# Where does a flattened fibre give up its heat?

A carbon fibre carries heat towards the aluminium lid of a chip package. Its last stretch is flattened and lies along the lid. How does the conductance of this contact respond if the contact is made longer, the fibre is pressed flatter, the fibre conducts less well, or part of the contact comes loose?

For each change, write down a sign and a rough size before reading on.

## The model

The contact runs from the entry at $x=0$, where the fibre meets the lid, to the tip at $x=L$. The premises are:

- The state is steady, and the lid has one uniform temperature.
- The fibre temperature is uniform over each cross-section. Let $\theta(x)$ be its excess over the lid temperature.
- The axial conductivity $k$ and the cross-section $A$ are constant.
- Heat leaves sideways into the lid alone, at a rate $g\,\theta$ per unit length, with constant $g$.
- No heat leaves through the tip face.

The flattened part is a rectangular strip of width $w$ and thickness $t$, touching the lid over its full width. With an interface conductance $h$ per unit area,

$$A = wt,\qquad g = hw .$$

The model fibre has $w =$ 12 µm, $t =$ 6 µm and $L =$ 200 µm. Its assumed conductivity is $k =$ 500 W/(m K), and the assumed interface conductance is $h =$ 10⁵ W/(m² K). All numerical results below belong to this model.

## From heat balance to conductance

**Stop and predict.** Does the fibre lose heat evenly along the contact?

The heat current along the fibre is $q=-kA\,\theta'$. It shrinks by what the lid takes, $q'=-g\theta$. Together,

$$\theta''=\frac{\theta}{\lambda^2},\qquad \lambda=\sqrt{\frac{kA}{g}} .$$

With $\theta(0)=\theta_0$ and $\theta'(L)=0$, the solution is

$$\theta(x)=\theta_0\,\frac{\cosh[(L-x)/\lambda]}{\cosh(L/\lambda)} .$$

The excess temperature falls from entry to tip, so the loss per unit length is greatest at the entry. The contact conductance $G=q(0)/\theta_0$ follows from the slope at $x=0$:

$$\boxed{G=\sqrt{kAg}\,\tanh u,\qquad u=\frac{L}{\lambda}=L\sqrt{\frac{g}{kA}}}$$

Two limits make the formula readable. For $u\to0$, $G\to gL$: the interface sets the conductance, and every piece of contact counts equally. For $u\to\infty$, $G\to\sqrt{kAg}$: the conductance saturates, and length drops out. At $L=3\lambda$ the contact is 0.49% below saturation.

For the model fibre, $\lambda =$ 173 µm and $u =$ 1.15. The conductance is $G =$ 1.70 × 10⁻⁴ W/K, and the tip keeps a fraction $1/\cosh u =$ 0.573 of the entry excess. This contact lies between the two limits.

## A tool for predicting size

Define the exponent $s_p = \partial\ln G/\partial\ln p$ for a parameter $p$, with the other parameters held fixed. It gives the percentage response to a small one-percent change. Differentiating the boxed result gives

$$s_L=y,\qquad s_g=\tfrac12(1+y),\qquad s_k=\tfrac12(1-y),\qquad y=\frac{2u}{\sinh 2u}.$$

Since $\sinh z>z$ for $z>0$, $y$ lies between 0 and 1. It also decreases as $u$ grows, because the derivative of $z/\sinh z$ has the sign of $\tanh z-z$, which is negative.

For the starting contact, $s_L =$ 0.463, $s_g =$ 0.732 and $s_k =$ 0.268.

For a large change, integrate $s_p$ over $\ln p$. If $p$ is multiplied by $c$, then $G$ is multiplied by $c^{\bar s}$, where $\bar s$ is the average exponent along the way. Knowing where the exponent starts and which way it moves therefore brackets the answer.

Each change below starts again from the original contact.

## Change 1: double the contact length

**Stop and predict.** Twice the length gives twice the contact area. Does $G$ double?

*Reasoning.* The added length lies beyond the old tip, where the fibre is cooler than at the entry. $G$ rises, but by less than a factor of 2. Saturation sets a ceiling: no extension can raise $G$ by more than the factor $1/\tanh u$, which is 1.22 here.

*Calculation.* With $k$, $A$ and $g$ fixed,

$$\frac{G(2L)}{G(L)}=\frac{\tanh 2u}{\tanh u}=\frac{2}{1+\tanh^2u}.$$

The factor is 1.20, a gain of 19.7%. Doubling the length once more, to $4L$, adds a further 2.0% to the new value. The second extension adds more length than the first and yields less conductance.

## Change 2: press the fibre flatter

The strip is now twice as wide and half as thick. The values of $A$, $k$, $h$ and $L$ stay fixed.

**Stop and predict.** The contact area doubles again. Is the gain the same as in Change 1?

*Reasoning.* This time the new area is spread along the whole contact, including the warm entry. Since $g=hw$, the parameter $g$ doubles. The fibre then cools over a shorter distance, so part of the advantage is lost.

The exponent $s_g$ starts at 0.732 and falls towards $\tfrac12$ as $u$ grows. The factor must lie between $\sqrt2$ and $2^{s_g}$, that is, between 1.41 and 1.66.

*Calculation.* Doubling $g$ multiplies $u$ by $\sqrt2$, so

$$\frac{G(2g)}{G(g)}=\sqrt2\,\frac{\tanh(\sqrt2\,u)}{\tanh u}.$$

The factor is 1.60, a gain of 59.9%. For the same added contact area, width gains more than length in this contact.

## Change 3: halve the axial conductivity

**Stop and predict.** Heat leaves through the side of the fibre. Does the conductivity along its axis matter?

*Reasoning.* Heat must travel along the fibre before it can leave near the tip. A lower $k$ makes the far part cooler and less useful, so $G$ falls.

The fall is limited. As $k$ decreases, $u$ grows and $s_k$ rises from 0.268 towards $\tfrac12$. The factor therefore lies between $2^{-1/2}$ and $2^{-s_k}$, that is, between 0.707 and 0.830.

*Calculation.* Halving $k$ also multiplies $u$ by $\sqrt2$, while the prefactor falls by $\sqrt2$:

$$\frac{G(k/2)}{G(k)}=\frac{1}{\sqrt2}\,\frac{\tanh(\sqrt2\,u)}{\tanh u}.$$

The factor is 0.800, a loss of 20.0%.

**Check the link.** This factor is half that of Change 2. The reason is scaling: multiplying both $k$ and $g$ by the same number leaves $u$ unchanged and multiplies $G$ by that number. Halving $k$ is thus equivalent to doubling $g$ and then halving both.

## Change 4: let part of the contact come loose

A length $d =$ 50 µm loses its thermal contact with the lid. The fibre itself stays intact, and its loose part exchanges no heat with its surroundings.

**Stop and predict.** Which loss is worse, one at the tip or one at the entry?

### Loose at the tip

*Reasoning.* The loose end has no outlet, so it carries no heat. What remains is a contact of length $L-d$, and $G$ falls.

A tempting estimate of the loss is the share of heat that used to leave through the last stretch. From the temperature profile, this share is

$$\frac{q(L-d)}{q(0)}=\frac{\sinh(d/\lambda)}{\sinh(L/\lambda)},$$

or 20.5% here. The actual loss must be smaller. With the last outlet closed and $\theta_0$ held fixed, the rise in temperature along the remaining contact obeys the same differential equation. It vanishes at the entry and has a positive slope at $x=L-d$, so it is proportional to $\sinh(x/\lambda)$ with a positive factor. The remaining contact becomes warmer and delivers more heat than before.

*Calculation.*

$$G_{\text{tip}}=\sqrt{kAg}\,\tanh\frac{L-d}{\lambda}.$$

The conductance becomes 0.854 of its original value, a loss of 14.6%.

### Loose at the entry

*Reasoning.* The bonded length is again $L-d$, but heat must first cross a loose stretch with resistance $d/(kA)$. The added series resistance makes this case worse than the previous one.

*Calculation.* Adding the resistances gives

$$\frac1{G_{\text{entry}}}=\frac{d}{kA}+\frac1{G_{\text{tip}}}.$$

The conductance becomes 0.710 of its original value, a loss of 29.0%. The same loose length costs more at the entry because all the heat has to pass through it.

## Compare your predictions

| Change from the original contact | Prediction by reasoning | Calculated factor in $G$ |
|---|---|---|
| Length doubled | between 1 and 1.22 | 1.20 |
| Width doubled, thickness halved | between 1.41 and 1.66 | 1.60 |
| Axial conductivity halved | between 0.707 and 0.830 | 0.800 |
| Loose at the tip | between 0.795 and 1 | 0.854 |
| Loose at the entry | below the tip case | 0.710 |

The number $u=L/\lambda$ organises these answers. At small $u$, the exponents for length, interface and conductivity tend to 1, 1 and 0. At large $u$, they tend to 0, $\tfrac12$ and $\tfrac12$. A long contact therefore still responds to a better interface, although it has stopped responding to length.

Length, interface and axial conductivity are compared through their exponents $s_L$, $s_g$ and $s_k$, plotted against $u$, the only quantity on which they depend. The interface exponent is the largest throughout, while those for length and conductivity cross at $u =$ 1.42. The original contact, marked at $u =$ 1.15, lies before this crossing, so a small percentage change in length still affects it more than the same change in conductivity.

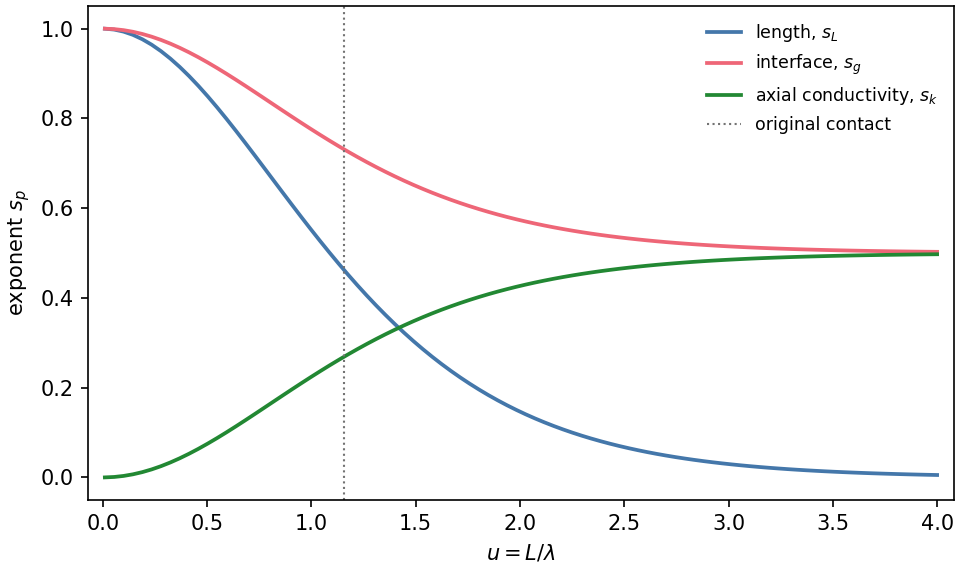

## One more prediction

Replace the flattened fibre by four parallel strands, each with half the width and half the thickness. Keep $k$, $h$, $L$ and the entry temperature the same, and let every strand lie directly on the lid. The total amount of fibre material in the contact is unchanged. What happens to the total conductance?

**Answer.** The total cross-section is $4(w/2)(t/2)=wt$, as before. The total contact width is $4(w/2)=2w$, so the total $g$ doubles. Each strand has the same ratio $g/(kA)$ as the flatter fibre of Change 2, and the four conductances add up to

$$4\sqrt{k\,\frac A4\,\frac g2}\;\tanh(\sqrt2\,u)=\sqrt{2kAg}\;\tanh(\sqrt2\,u).$$

The conductance rises by the factor 1.60, just as in Change 2. Splitting the fibre and pressing it flatter are two ways of giving the same cross-section twice the contact width.